EFFECTIVE KILLING AREA OF A BOND VOID
Solution key, 20 marks

PROBLEM

A rectangular processor die with sides a = 25 mm and b = 32 mm is part of a bonded wafer pair. The bond interface contains circular voids, all of radius R = 0.5 mm. A die is lost as soon as any part of a void overlaps it. Other causes of loss are left out, so "yield" means the probability that no void overlaps the die.

The smallest model consists of one die in a square field of side L = 100 mm (assumed) and area S = L². Void centres fall in this field as follows.

1. The number N of centres is a Poisson variable with mean DS, where D is the mean number of centres per unit area. The model takes an assumed density D = 0.02 cm⁻².
2. For given N, the centres are independent of each other and uniformly distributed over the field. Voids may overlap one another, and each centre is counted separately.
3. The die lies at least R away from the field boundary, except in part (g).

Find
(a) the area in which a void centre kills the die,
(b) the survival probability for one void,
(c) the yield for the Poisson number of voids,
(d) the numerical values,
(e) the yield if the number of voids is fixed instead of random,
(f) the mean number of dies killed by one void in a gapless array, as a check of (a),
(g) the yield of a die that touches the field boundary,
(h) the density allowed by a yield target of 0.95.

SOLUTION

(a) The killing area [4 marks]

A disc of radius R overlaps the die when its centre is no farther than R from the nearest point of the die. Bare contact counts as overlap here; it occurs on a curve of zero area and so has probability zero.

Put the origin at the centre of the die, with side a along x and side b along y. Cut the set of killing centres into slices of constant x.

For |x| ≤ a/2, the nearest point of the die has the same x as the void centre, or the centre lies in the die. The condition is |y| ≤ b/2 + R, and the slice has height b + 2R. These slices contribute

a(b + 2R).

For a/2 < |x| ≤ a/2 + R, let u = |x| − a/2. The centre is a distance u beyond the side of the die, so it may lie beyond the top or bottom edge by at most √(R² − u²). The slice has height b + 2√(R² − u²). The left and right parts together contribute

2 ∫₀ᴿ [b + 2√(R² − u²)] du = 2bR + πR²,

because ∫₀ᴿ √(R² − u²) du is the area πR²/4 of a quarter disc.

The sum is the effective killing area:

A = ab + 2R(a + b) + πR².

The three terms are the die itself, four strips of width R along its sides, and four quarter discs at its corners. The corners are rounded: the rectangle with sides a + 2R and b + 2R is larger than A by (4 − π)R².

(b) One void: two outcomes [2 marks]

By premise 3 the whole killing area lies within the field. A uniformly distributed centre therefore has two possible outcomes:

hit, with probability p = A/S,
miss, with probability q = 1 − A/S.

The position of the void enters the yield through this two-outcome variable alone. For N independent voids, the die survives if all of them miss, which has probability qᴺ.

(c) Poisson number of voids [4 marks]

Let m = DS be the mean number of centres in the field. Weight each survival probability qᴺ with the Poisson probability of N:

Y = Σ e⁻ᵐ (mᴺ/N!) qᴺ, with N = 0, 1, 2, …

The series is that of the exponential function:

Y = e⁻ᵐ Σ (mq)ᴺ/N! = e⁻ᵐ e^(mq) = exp[−m(1 − q)].

With m = DS and 1 − q = A/S, the field area cancels:

Y = exp(−DA) = exp{−D[ab + 2R(a + b) + πR²]}.

Comparison with the general statement. Let void centres form a homogeneous Poisson process of density D on a wafer. The number of centres in any region of area A is then Poisson distributed with mean DA, and the probability of an empty region is exp(−DA). The one-die field gives the same expression for every S that contains the killing area. The small model thus reproduces the general law without a limit of large area or small density.

(d) Numerical values [2 marks]

Die area: ab = 800.0 mm²
Side strips: 2R(a + b) = 57.0 mm²
Corner pieces: πR² = 0.785 mm²
Killing area: A = 857.79 mm²

The field has area S = 100 cm² and holds m = 2 void centres on average. One void hits the die with probability p = 0.08578 and misses it with probability q = 0.9142.

The first terms of the series in (c) are:

N = 0: Poisson weight 0.1353, survival 1, contribution 0.1353
N = 1: Poisson weight 0.2707, survival 0.9142, contribution 0.2475
N = 2: Poisson weight 0.2707, survival 0.8358, contribution 0.2262
N = 3: Poisson weight 0.1804, survival 0.7641, contribution 0.1379
N ≥ 4: total contribution 0.09546

The complete sum is

Y = exp(−DA) = 0.8424.

If the voids were treated as points, the killing area would be ab and the yield would be exp(−Dab) = 0.8521. The finite void radius multiplies this value by

exp{−D[2R(a + b) + πR²]} = 0.9885.

These yields belong to the model with the assumed density.

(e) Fixed number of voids [2 marks]

Now let the field contain exactly two voids, which equals the mean number in (d). Their positions remain independent and uniform. Both must miss:

Y₂ = q² = (1 − A/S)² = 0.8358.

This is lower than the Poisson yield by 0.00655. The sign follows from 1 − p < e⁻ᵖ for p > 0: squaring both sides, which are positive here, gives q² < e⁻²ᵖ, and 2p = DA for this field.

The exponential law therefore requires a premise about the number of voids as well as about their positions. With a fixed number N and a fixed density D = N/S, the yield is (1 − DA/N)ᴺ. It tends to exp(−DA) as N and S grow together. For the Poisson number of part (c), the same law holds already in the small field.

(f) Check by counting killed dies [3 marks]

Let identical dies cover the plane in a rectangular array without gaps, and let 2R be smaller than both a and b. Place one void centre uniformly in one of the dies. This die is killed in every case. Let s and t be the distances from the centre to the nearest vertical and horizontal side.

The neighbour across the vertical side is killed if s ≤ R. The neighbour across the horizontal side is killed if t ≤ R. The diagonal neighbour is killed if s² + t² ≤ R². This divides the die into four kinds of region:

1 die killed: area (a − 2R)(b − 2R), probability 0.9300
2 dies killed: area 2R(a − 2R) + 2R(b − 2R), probability 0.06875
3 dies killed: area (4 − π)R², probability 2.68 × 10⁻⁴
4 dies killed: area πR², probability 9.82 × 10⁻⁴

The four areas add up to ab. Multiply each area by its number of killed dies and add:

(a − 2R)(b − 2R) + 2[2R(a − 2R) + 2R(b − 2R)] + 3(4 − π)R² + 4πR²
= ab + 2R(a + b) + πR².

This is A again. The reason is translation: a void in the reference die that kills a displaced die corresponds to a void in a displaced cell that kills the reference die. The displaced cells cover the plane once, so the sum collects the complete killing area of one die.

The mean number of dies killed by one void is A/(ab) = 1.072. It exceeds 1 because a void near a common side or corner kills more than one die.

(g) A die at the field boundary [2 marks]

Move the die until one side of length b lies on a straight side of the field. Its other three sides remain at least R away from the other field boundaries. No void centres exist outside the field, so the part of the killing area beyond the boundary drops out. This part is a strip of area bR and two quarter discs of total area πR²/2. What remains is

A_edge = ab + 2aR + bR + πR²/2 = 841.39 mm².

The Poisson argument of (c) applies with A_edge in place of A:

Y_edge = exp(−D A_edge) = 0.8451.

At equal density this is higher than the interior yield. The condition "away from the edge" thus has a definite meaning: the die must be at least R away from the boundary of the region in which void centres occur with uniform density D.

The two yield curves start from the same point-void value at R = 0 and separate as the voids grow, with the interior die falling faster. They show Y and Y_edge against the void radius R for the stated die sides and the assumed density D = 0.02 cm⁻². The horizontal line is the point-void yield exp(−Dab), and the vertical line marks the stated radius R = 0.5 mm.

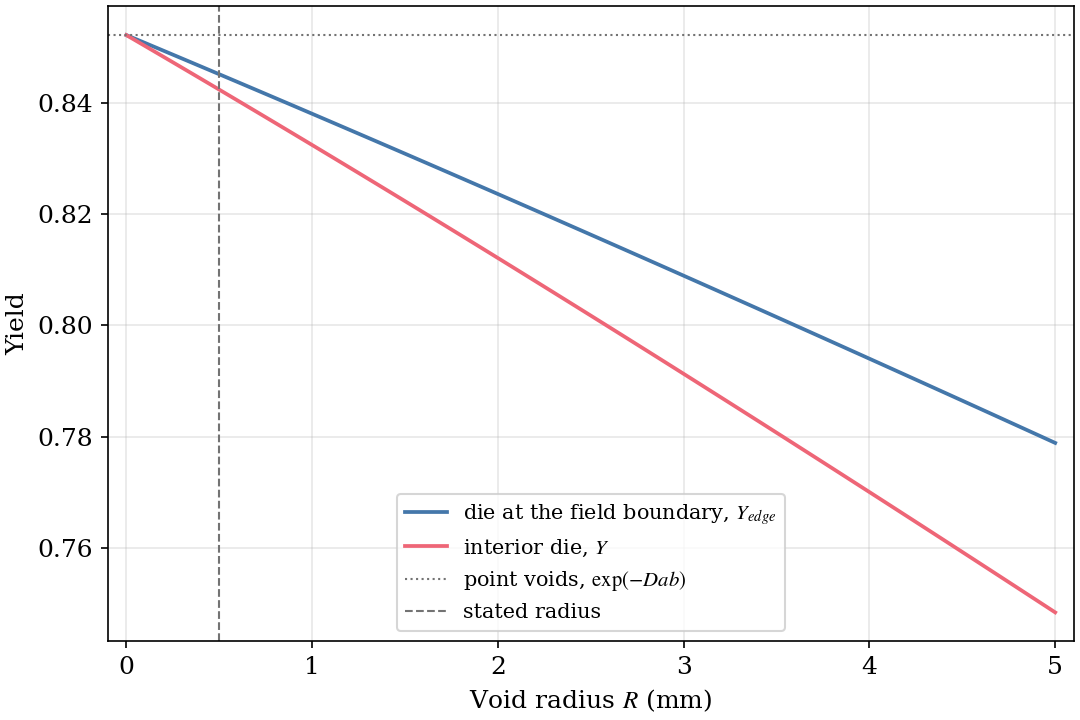

(h) Allowed void density [1 mark]

Set exp(−DA) equal to the target yield Y_t = 0.95 and solve for D:

D_max = −ln(Y_t)/A = 0.00598 cm⁻².

The assumed density in the model exceeds this limit, in agreement with the yield below the target found in (d).

FINAL RESULT

For circular voids of equal radius R whose centres form a homogeneous Poisson process of density D, and for a die at least R from the boundary of that process,

Y = exp{−D[ab + 2R(a + b) + πR²]}.

For the stated die, radius and assumed density, A = 857.79 mm² and Y = 0.8424.